Student: With partly ionised acceptors, free holes alone should screen. A hole bound to an aluminium atom cannot drift, so 1/L² = e²p/(εkT).

Lecturer: It cannot drift, but it can be released, and that changes the local charge. Test your claim on one acceptor. Take a flat cell of volume 1/Na, thin enough that the potential φ is uniform in it. It holds one acceptor, a classical gas of free holes and a fixed positive donor charge ed, with d = Nd/Na. Electrons are left out, and the acceptor binds at most one hole.

Student: What does φ do to the two kinds of hole?

Lecturer: It raises the energy of both by eφ, at a fixed Fermi level. Put u = eφ/kT, and let x = p/Na be the mean number of free holes at u = 0. The grand partition function is

Ξ = exp(x e⁻ᵘ) · (1 + x e⁻ᵘ/κ), κ = (Nv/(g Na)) exp(−Ea/kT).

Nv is the effective density of valence-band states, Ea the binding energy and g the degeneracy of the neutral acceptor relative to the ionised one. The mean hole number is n = −∂ln Ξ/∂u. At u = 0 it is x + θ, where θ = x/(x + κ) is the chance that the acceptor holds a hole.

Student: And x itself?

Lecturer: Neutrality requires x + θ = 1 − d, which gives

x = [−(κ + d) + √((κ + d)² + 4κ(1 − d))]/2.

The response is S = −∂n/∂u at u = 0:

S = x + θ(1 − θ).

The second term is your "immobile" hole. Where φ rises, acceptors release holes and become more negative on average.

Student: That is charge in one cell, not a length.

Lecturer: Average over many such cells. To first order the charge density is ρ = −e²Na S φ/(kT). Poisson's equation, φ″ = −ρ/ε, becomes φ″ = φ/L² with 1/L² = e²Na S/(εkT). Now insert θ = 1 − d − x:

1/L² = (e²/(εkT)) [p + (p + Nd)(Na − Nd − p)/Na].

Student: Near full ionisation the extra term must be pointless.

Lecturer: Try a model of aluminium-doped 4H-SiC at 700 K, with Na = 10¹⁷ cm⁻³ and Nd = 10¹⁶ cm⁻³. Assume Ea = 0.2 eV, g = 4, Nv = 10²⁰ cm⁻³ and ε = 10 ε₀. Then κ = 9.08, x = 0.817 and θ = 0.0826, so 91.7 % of the acceptors are ionised.

Screening length in this model:
• cell response S = 0.8932: 19.32 nm
• formula with free and bound holes: 19.32 nm
• free holes alone: 20.19 nm
• full ionisation, p = Na − Nd: 19.25 nm

Student: The true length is closer to full ionisation than to my formula!

Lecturer: Neutrality explains it. Since x = 1 − d − θ,

S = 1 − d − θ².

Binding removes θ free holes per acceptor, and the bound holes return θ − θ² to the screening. The loss is of second order in θ.

Neutrality turns the response into S = 1 − d − θ², plotted here against θ at fixed d = 0.1, together with the free-hole part x = 1 − d − θ. S leaves the full-ionisation value with zero slope, whereas x falls linearly from the start. At the marked θ = 0.0826 of the SiC model, S is therefore still close to full ionisation, while x is already visibly lower.

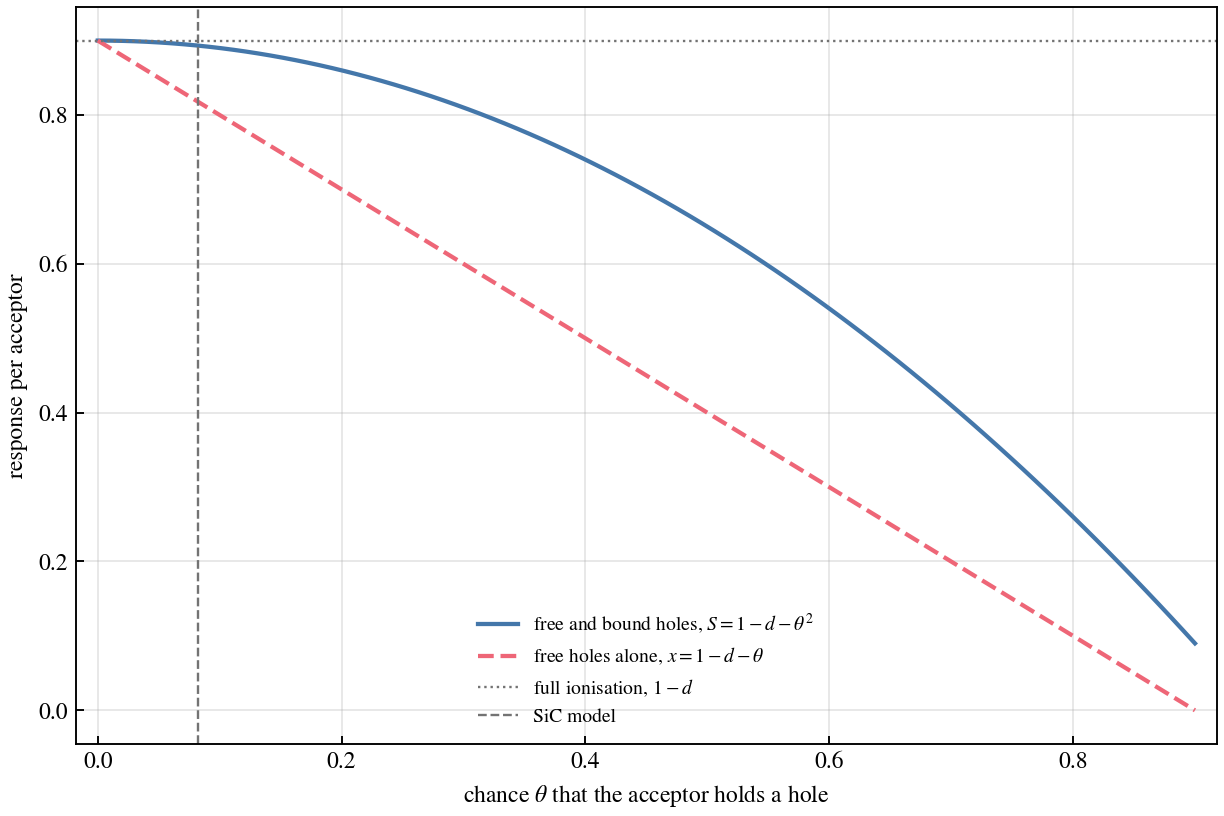

Student: And if the acceptors have no time to exchange holes?

Lecturer: Then θ is frozen, its derivative drops out, S = x, and your formula holds. The full result needs a static potential and acceptors in equilibrium with the band.